Dear colleague,

Suppose that I compute the low-energy part of the hydrogen self-energy with the gauge parameter $\xi=3$, and you repeat the calculation with $\xi=1$, $0$ or $5$, leaving everything else untouched. Which of our numbers will differ, in which direction, and by how much? I ask this of the whole level shift and of one of its terms, the one in which the electron moves freely while the photon is in flight. I shall derive the photon propagator, predict the answers from its form, and then calculate them. Afterwards I hold $\xi$ fixed and double the photon cutoff, which shows what singles out $\xi=3$.

## The propagator

I use $\hbar=c=1$, Heaviside–Lorentz units with $e^2=4\pi\alpha$, and the metric $(+,-,-,-)$. The photon four-momentum is $k=(k_0,\mathbf k)$, with $\kappa=|\mathbf k|$ and $k^2=k_0^2-\kappa^2$.

In momentum space the Maxwell Lagrangian has the kernel $-k^2g^{\mu\nu}+k^\mu k^\nu$. This kernel annihilates $k_\nu$ and therefore has no inverse. Add a gauge-fixing term with a real parameter $\xi\neq0$:

$$\mathcal L=-\frac14F_{\mu\nu}F^{\mu\nu}-\frac{(\partial\cdot A)^2}{2\xi}.$$

After an integration by parts this becomes $\frac12A_\mu[g^{\mu\nu}\Box-(1-1/\xi)\partial^\mu\partial^\nu]A_\nu$. With the projectors $P_L^{\mu\nu}=k^\mu k^\nu/k^2$ and $P_T^{\mu\nu}=g^{\mu\nu}-P_L^{\mu\nu}$, its kernel is

$$Q^{\mu\nu}=-k^2\left(P_T^{\mu\nu}+\frac1\xi P_L^{\mu\nu}\right).$$

The propagator, the Fourier transform of $\langle0|TA_\mu(x)A_\nu(0)|0\rangle$, obeys $Q^{\mu\rho}D_{\rho\nu}=i\delta^\mu_\nu$. The projectors are complementary, so each part is inverted separately: $D=-i(P_T+\xi P_L)/k^2$. I impose the Feynman boundary condition by putting $k^2+i0$ in both denominators:

$$D_{\mu\nu}(k)=\frac{-i}{k^2+i0}\left[g_{\mu\nu}-(1-\xi)\frac{k_\mu k_\nu}{k^2+i0}\right].\tag{1}$$

The choice $\xi=1$ is the Feynman gauge, the limit $\xi\to0$ the Landau gauge, and $\xi=3$ the Fried–Yennie gauge. From (1),

$$k^\mu D_{\mu\nu}=\frac{-i\xi k_\nu}{k^2+i0},\qquad\frac{\partial D_{\mu\nu}}{\partial\xi}=\frac{-ik_\mu k_\nu}{(k^2+i0)^2}.\tag{2}$$

Thus $\xi$ sets the weight of the part of the propagator along $k$, and a change of $\xi$ acts on a current through its four-divergence $k_\mu J^\mu$.

Two frequency integrals will carry the calculation. Let $\varphi(k_0)$ have no pole in the lower half-plane and grow slowly enough for the contour to be closed there. The pole at $k_0=\kappa-i0$ then gives

$$\int\frac{dk_0}{2\pi}\frac{-i\varphi}{k^2+i0}=-\frac{\varphi(\kappa)}{2\kappa},\qquad\int\frac{dk_0}{2\pi}\frac{-i\varphi}{(k^2+i0)^2}=\frac{\varphi(\kappa)-\kappa\varphi'(\kappa)}{4\kappa^3}.\tag{3}$$

The second integral is $1/(4\kappa^3)$ for $\varphi=1$ and zero for $\varphi=k_0$. After averaging over directions, the remaining measure $e^2d^3k/(2\pi)^3$ becomes $(2\alpha/\pi)\kappa^2d\kappa$.

## The atom and its level shift

My model of hydrogen is a nonrelativistic, spinless electron bound to a fixed point charge:

$$H=\frac{\mathbf p^2}{2m}+V,\qquad V=-\frac\alpha r,\qquad \mathrm{Ry}=\frac{m\alpha^2}2,\qquad a_0=\frac1{m\alpha}.$$

I work to order $e^2$ in the coupling to the photon field. "Low-energy part" means that $k_0$ is integrated first, over the whole real axis, and that $\kappa$ is then restricted to $\kappa<\Lambda$. I assume a cutoff $\Lambda$ of 300 eV, for which $\Lambda/\mathrm{Ry}$ is 22.0 and $\Lambda a_0$ is 0.0805. Every energy below belongs to this model with this cutoff, and the numerical values are for the 1s state.

Let $|a\rangle$ be the bound state, $|n\rangle$ a complete set of eigenstates of $H$, continuum included, and $\Delta_n=E_n-E_a$. Minimal coupling gives a vertex $J^\mu=(\rho,\mathbf J)$ for the emission of a photon,

$$\rho=e^{-i\mathbf k\cdot\mathbf r},\qquad\mathbf J=\frac{\mathbf p\rho+\rho\,\mathbf p}{2m},$$

and a contact interaction $e^2\mathbf A^2/2m$. The first contributes in second order and the second in first order. With $J^\mu_{na}=\langle n|J^\mu|a\rangle$, the level moves by

$$\Delta E=e^2\int_{\kappa<\Lambda}\frac{d^4k}{(2\pi)^4}\left[\sum_n\frac{D_{\mu\nu}J^{\mu*}_{na}J^\nu_{na}}{-k_0-\Delta_n+i0}+\frac1{2m}\sum_{i=1}^3D_{ii}\right].\tag{4}$$

To renormalise the mass, I subtract the self-energy of a free electron on its energy shell, averaged over the momentum distribution of $|a\rangle$. What is left is the low-energy shift $E_{\rm low}$.

The sum over $n$ in (4) is the resolvent $G=(E_a-k_0-H+i0)^{-1}$ standing between two vertices. If $G_0$ is the same resolvent without $V$, then $G=G_0+GVG_0$, and the shift splits accordingly:

$$E_{\rm low}=E_{\rm free}+E_{\rm rest}.$$

The term $E_{\rm free}$ contains $G_0$, the contact term and the subtraction. The term $E_{\rm rest}$ contains $GVG_0$, that is, all processes in which the nucleus acts at least once between emission and absorption.

## What to expect when the gauge parameter changes

Equation (4) contains one propagator, and (1) is linear in $\xi$. Each of the three energies therefore changes by $\xi-3$ times a slope of its own. Going to the Landau gauge has 3/2 times the effect of going to the Feynman gauge, and going to $\xi=5$ has the opposite effect to the latter.

**The whole shift should not move.** The commutator $[H,\rho]=-\mathbf k\cdot\mathbf J$ expresses charge conservation. Its matrix elements give

$$k_\mu J^\mu_{na}=(k_0+\Delta_n)\rho_{na}.\tag{5}$$

By (2), the slope contains this factor twice. One factor cancels the energy denominator in (4), which leaves sums over intermediate states that completeness can perform. I expect no trace of the binding to survive, and so a slope of zero.

**The free term should rise with $\xi$.** In this term an electron of momentum $\mathbf p$ carries the energy $E_a$, so it is off its free energy shell by

$$\delta=\frac{\mathbf p^2}{2m}-E_a.$$

Since $E_a<0$, this quantity is positive for every $\mathbf p$. The intermediate denominator is $-W+i0$, where

$$W=k_0+\delta+\frac{\kappa^2-2\mathbf p\cdot\mathbf k}{2m}.$$

The free vertex is $(1,(\mathbf p-\mathbf k/2)/m)$, so its divergence is $k_\mu J^\mu=W-\delta$ and no longer cancels the denominator. With the contact term included, the factor that multiplies $-i/(k^2+i0)^2$ in the slope is

$$-\frac{(W-\delta)^2}{W}+\frac{\kappa^2}{2m}=\delta-\frac{\delta^2}{W}-k_0+\frac{\mathbf p\cdot\mathbf k}{m}.\tag{6}$$

The last two terms are odd in $k_0$ or $\mathbf k$ and integrate to zero. The first two vanish at $\delta=0$, which shows that the on-shell subtraction does not depend on $\xi$.

For a slow electron, $W$ is about $\kappa+\delta$ at the photon pole. When $\kappa\ll\delta$, the first two terms of (6) cancel. When $\kappa\gg\delta$, the first dominates and by (3) contributes $\delta/(4\kappa^3)$, which the measure turns into $(\alpha/2\pi)\,\delta\,d\kappa/\kappa$. The slope is thus positive, and it grows as the logarithm of the interval $\delta<\kappa<\Lambda$.

For its size I replace $\delta$ by its mean. The Schrödinger equation gives $\delta|a\rangle=-V|a\rangle$, and the virial theorem then gives $\langle\delta\rangle=2\,\mathrm{Ry}$ in the 1s state. My estimate of $S=\partial E_{\rm free}/\partial\xi$ is

$$S_{\rm est}=\frac{\alpha}{\pi}\,\mathrm{Ry}\,\ln\frac{\Lambda}{2\,\mathrm{Ry}},\tag{7}$$

or 75.9 meV. Your free term should lie below mine in the Feynman and Landau gauges and above mine at $\xi=5$. If the whole shift stays put, $E_{\rm rest}$ has to move by the same amounts in the opposite direction.

## Calculation of the whole shift

Completeness gives $\sum_n|\rho_{na}|^2=1$. The identity $\rho^\dagger H\rho=H+(\kappa^2-2\mathbf k\cdot\mathbf p)/2m$, together with $\langle\mathbf p\rangle=0$ in a bound state, gives $\sum_n\Delta_n|\rho_{na}|^2=\kappa^2/2m$. Inserting (2) and (5) into (4), I find

$$\frac{\partial\Delta E}{\partial\xi}=e^2\int_{\kappa<\Lambda}\frac{d^4k}{(2\pi)^4}\frac{-i}{(k^2+i0)^2}\left[-k_0-\frac{\kappa^2}{2m}+\frac{\kappa^2}{2m}\right]=0.\tag{8}$$

The contact term by itself has the slope $\alpha\Lambda^2/(8\pi m)$, or 0.0511 meV. The sum over states cancels it, and the term in $k_0$ vanishes by (3). The cancellation takes place at each $\kappa$ and for any bound state, with no expansion of $e^{-i\mathbf k\cdot\mathbf r}$. A transition frequency of the model is therefore independent of $\xi$ at this order.

To obtain the value of $E_{\rm low}$ at $\xi=3$, I may now use $\xi=1$. For the ground state $\Delta_n\geq0$, and the first integral in (3) turns the sum in (4) into

$$\sum_n\frac{|\rho_{na}|^2-|\mathbf J_{na}|^2}{2\kappa(\kappa+\Delta_n)}.$$

By (5), the component of $\mathbf J_{na}$ along $\mathbf k$ is $-\Delta_n\rho_{na}/\kappa$. The charge and this component together contribute

$$\sum_n\frac{(\kappa-\Delta_n)|\rho_{na}|^2}{2\kappa^3}=\frac1{2\kappa^2}-\frac1{4m\kappa}.$$

This is the same for a free electron, as is the contact term, so the subtraction removes both.

For the two components transverse to $\mathbf k$ I adopt the dipole approximation, $\mathbf J=\mathbf p/m$, whose premise is $\Lambda a_0\ll1$. The average over directions supplies a factor 2/3, and the transverse part is

$$-\frac{2\alpha}{3\pi m^2}\sum_n|\mathbf p_{na}|^2\int_0^\Lambda\frac{\kappa\,d\kappa}{\kappa+\Delta_n}.$$

The free-electron value is this expression with $\Delta_n=0$. Subtracting it and introducing the oscillator strengths $f_n=2|\mathbf p_{na}|^2/(3m\Delta_n)$ leaves

$$E_{\rm low}=\frac{\alpha}{\pi m}\sum_nf_n\Delta_n^2\ln\left(1+\frac\Lambda{\Delta_n}\right).\tag{9}$$

I use the known oscillator strengths of the Coulomb problem from the 1s state. For the line with principal quantum number $N\geq2$, the excitation energy is $(1-1/N^2)\,\mathrm{Ry}$. For the continuum with electron momentum $q/a_0$, it is $(1+q^2)\,\mathrm{Ry}$. The strengths are

$$f_N=\frac{256}{3}\frac{N^5}{(N^2-1)^4}\left(\frac{N-1}{N+1}\right)^{2N},\qquad df=\frac{256}{3}\frac{e^{-4\arctan(q)/q}}{1-e^{-2\pi/q}}\frac{q\,dq}{(1+q^2)^4}.$$

They satisfy $\sum f=1$ and $\sum f\Delta^2=\frac{16}3\mathrm{Ry}^2$. Summing and integrating (9) gives an upward shift of 0.00569 meV, which corresponds to a frequency of 1.38 GHz. You and I will both find this number.

## Calculation of the two terms

I evaluate $E_{\rm free}$ and $E_{\rm rest}$ in the static limit, meaning zeroth order in the velocities $p/m$ and $\kappa/m$ at fixed $\delta$. The vertex is then $J^\mu=(1,\mathbf 0)$, the denominator has $W=k_0+\delta$, and the propagator enters through $D_{00}$. Equations (1) and (3) give

$$\int\frac{dk_0}{2\pi}\frac{D_{00}}{-k_0-\delta+i0}=\frac1{2\kappa(\kappa+\delta)}+(\xi-1)\frac{\delta}{4\kappa(\kappa+\delta)^2}.$$

Subtract the on-shell value $1/(2\kappa^2)$ and integrate with the measure. The self-energy of an electron that is off shell by $\delta$ is

$$\sigma(\delta)=\frac{\alpha\delta}{2\pi}\int_0^\Lambda d\kappa\left[\frac{(\xi-1)\kappa}{(\kappa+\delta)^2}-\frac2{\kappa+\delta}\right].\tag{10}$$

The coefficient of $\xi$ in the integrand is positive for all $\kappa>0$, which proves the predicted sign in this limit. The integral is

$$\sigma(\delta)=\frac{\alpha\delta}{2\pi}\left[(\xi-3)\ln\left(1+\frac\Lambda\delta\right)-(\xi-1)\frac\Lambda{\Lambda+\delta}\right].\tag{11}$$

Here you see the origin of the number 3. The $g_{\mu\nu}$ part of the propagator supplies the logarithm with the coefficient $-2$, and the $k_\mu k_\nu$ part supplies it with the coefficient $\xi-1$. At $\xi=3$ they cancel, and $\sigma/\delta$ tends to the finite value $-\alpha/\pi$ as $\delta\to0$. At any other $\xi$ that ratio diverges logarithmically.

The free term is the average $E_{\rm free}=\langle\sigma(\delta)\rangle$, so

$$E_{\rm free}=\frac\alpha{2\pi}\left[(\xi-3)L-(\xi-1)M\right],\qquad S=\frac\alpha{2\pi}(L-M),\tag{12}$$

where $L=\langle\delta\ln(1+\Lambda/\delta)\rangle$ and $M=\langle\delta\Lambda/(\Lambda+\delta)\rangle$.

In the 1s state, with $x=pa_0$, we have $\delta=(1+x^2)\,\mathrm{Ry}$, and the momentum distribution is $(32/\pi)x^2dx/(1+x^2)^4$. Put $s=\sqrt{1+\Lambda/\mathrm{Ry}}$. The integral

$$\int_0^\infty\frac{x^2\,dx}{(1+x^2)^3(s^2+x^2)}=\frac{\pi(s+3)}{16(s+1)^3}$$

gives $M$. Then $L$ follows from $\Lambda\,dL/d\Lambda=M$, with $L=0$ at $\Lambda=0$:

$$M=\frac{2(s-1)(s+3)}{(s+1)^2}\,\mathrm{Ry},\qquad L=\left[4\ln\frac{s+1}2+\left(\frac{s-1}{s+1}\right)^2\right]\mathrm{Ry}.\tag{13}$$

At our cutoff $L$ is 4.69 Ry and $M$ is 1.76 Ry, so the slope $S$ is 46.2 meV.

The other term can be found without appeal to (8). Use $\langle a|G=\langle a|/(-k_0+i0)$ and $\langle a|V=-\langle a|\delta$ to obtain

$$\langle a|GVG_0|a\rangle=\frac1{-k_0+i0}-\left\langle\frac1{-k_0-\delta+i0}\right\rangle.$$

This is the negative of the subtracted denominator that produced $\sigma$. Hence $E_{\rm rest}=-E_{\rm free}$ in the static limit, for every $\xi$. The sum (9) is absent from this limit because it comes from the transverse current and is of second order in the velocity.

## The three changes

The table compares the prediction $(\xi-3)S_{\rm est}$ with the static-limit result (12). All entries are in meV, and changes are counted from $\xi=3$.

| $\xi$ | $E_{\rm free}$ | Predicted change of $E_{\rm free}$ | Calculated change of $E_{\rm free}$ | Change of $E_{\rm rest}$ | Change of $E_{\rm low}$ |
|---|---|---|---|---|---|
| 3, Fried–Yennie | -55.7 | 0 | 0 | 0 | 0 |
| 1, Feynman | -148.2 | -151.7 | -92.5 | 92.5 | 0 |
| 0, Landau | -194.4 | -227.6 | -138.7 | 138.7 | 0 |
| 5 | 36.8 | 151.7 | 92.5 | -92.5 | 0 |

The signs and the ratios of the three changes are as predicted. The estimate overshoots their size by a factor of 1.64, and (11) shows why. For $\Lambda\gg\delta$, the coefficient of $\xi$ in its bracket is $\ln(\Lambda/\delta)-1$, whereas (7) kept the logarithm alone. Restoring the $-1$ in (7) gives 44.2 meV, within a tenth of the calculated slope.

One unit of $\xi$ transfers 8100 times the whole shift $E_{\rm low}$ from one term to the other. The free term even changes sign, at

$$\xi_*=3+\frac{2M}{L-M},$$

which is 4.20 at our cutoff. Since its size and sign can be chosen at will while the level stays fixed, you cannot assign $E_{\rm free}$ to a measured frequency. Notice also that $\xi=3$ removes the logarithm and leaves a nonzero free term, $-\alpha M/\pi$.

## Doubling the cutoff at fixed gauge parameter

Now keep $\xi$ and replace $\Lambda$ by $2\Lambda$, so that $\Lambda a_0$ becomes 0.161. The predictions can again be made before any averaging. With $y=\Lambda/(\Lambda+\delta)$, equation (10) gives

$$\Lambda\frac{\partial\sigma}{\partial\Lambda}=\frac{\alpha\delta}{2\pi}\left[(\xi-1)y^2-2y\right].\tag{14}$$

For $\Lambda\gg\delta$, set $y=1$. The free term should then change by $(\xi-3)(\alpha/\pi)\,\mathrm{Ry}\ln2$, downward in the Feynman and Landau gauges and upward at $\xi=5$.

At $\xi=3$ this estimate vanishes, and (14) reduces to $-(\alpha/\pi)\delta^2\Lambda/(\Lambda+\delta)^2$. That is negative, and smaller in magnitude than $\alpha\delta^2/(\pi\Lambda)$. Integrate over the doubling and use $\langle\delta^2\rangle=\langle V^2\rangle=8\,\mathrm{Ry}^2$. My free term must fall, but by less than $4\alpha\,\mathrm{Ry}^2/(\pi\Lambda)$, which is 5.73 meV.

The whole shift of the 1s state must rise, because each logarithm in (9) grows by an amount between 0 and $\ln2$. The sum rule for $\sum f\Delta^2$ bounds the rise by $8\alpha^3\,\mathrm{Ry}\ln2/(3\pi)$, or 0.752 GHz in frequency.

Evaluating (9), (12) and (13) at the doubled cutoff gives the following changes.

| $\xi$ | Predicted change of $E_{\rm free}$ (meV) | Calculated change of $E_{\rm free}$ (meV) | Calculated change of $E_{\rm low}$ (GHz) |
|---|---|---|---|
| 3 | between -5.7 and 0 | -3.3 | 0.454 |
| 1 | -43.8 | -39.8 | 0.454 |
| 0 | -65.7 | -58.1 | 0.454 |
| 5 | 43.8 | 33.3 | 0.454 |

Both bounds hold, and all signs are as predicted. In the last three rows the change of the free term falls short of the estimate in magnitude, because $y<1$. In the Feynman gauge your free term responds 12.2 times as strongly as mine. Since $M<2\,\mathrm{Ry}$, the magnitude of mine stays below $2\alpha\,\mathrm{Ry}/\pi$, or 63.2 meV, however large $\Lambda/\mathrm{Ry}$ is made in (13), while yours grows with the logarithm in $L$.

The plot below follows the static-limit free term of the 1s state, from (12) and (13), as the cutoff varies in each of our four gauges, with the assumed 300 eV marked. For $\Lambda\ll\mathrm{Ry}$ the curves nearly coincide, and they fan out once photons with $\kappa>\delta$ are admitted. Only mine, at $\xi=3$, levels off, approaching $-2\alpha\,\mathrm{Ry}/\pi$, while yours tend to straight lines on the logarithmic axis, with slopes proportional to $\xi-3$.

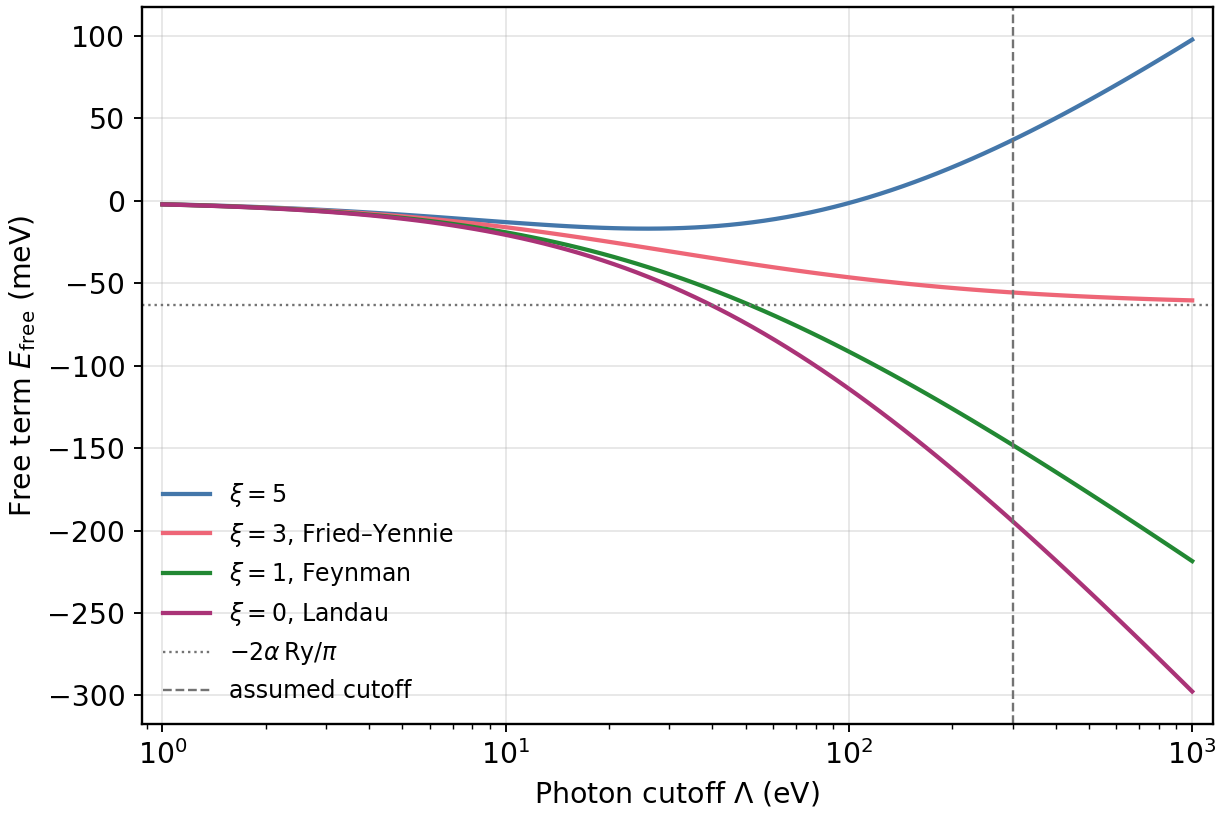

The two kinds of change thus act differently on the level. Raising $\Lambda$ admits more transverse photons and lifts $E_{\rm low}$ of the 1s state by the same amount in every covariant gauge. Changing $\xi$ moves the energy $(\xi-3)S$ from $E_{\rm rest}$ to $E_{\rm free}$ and leaves their sum where it was.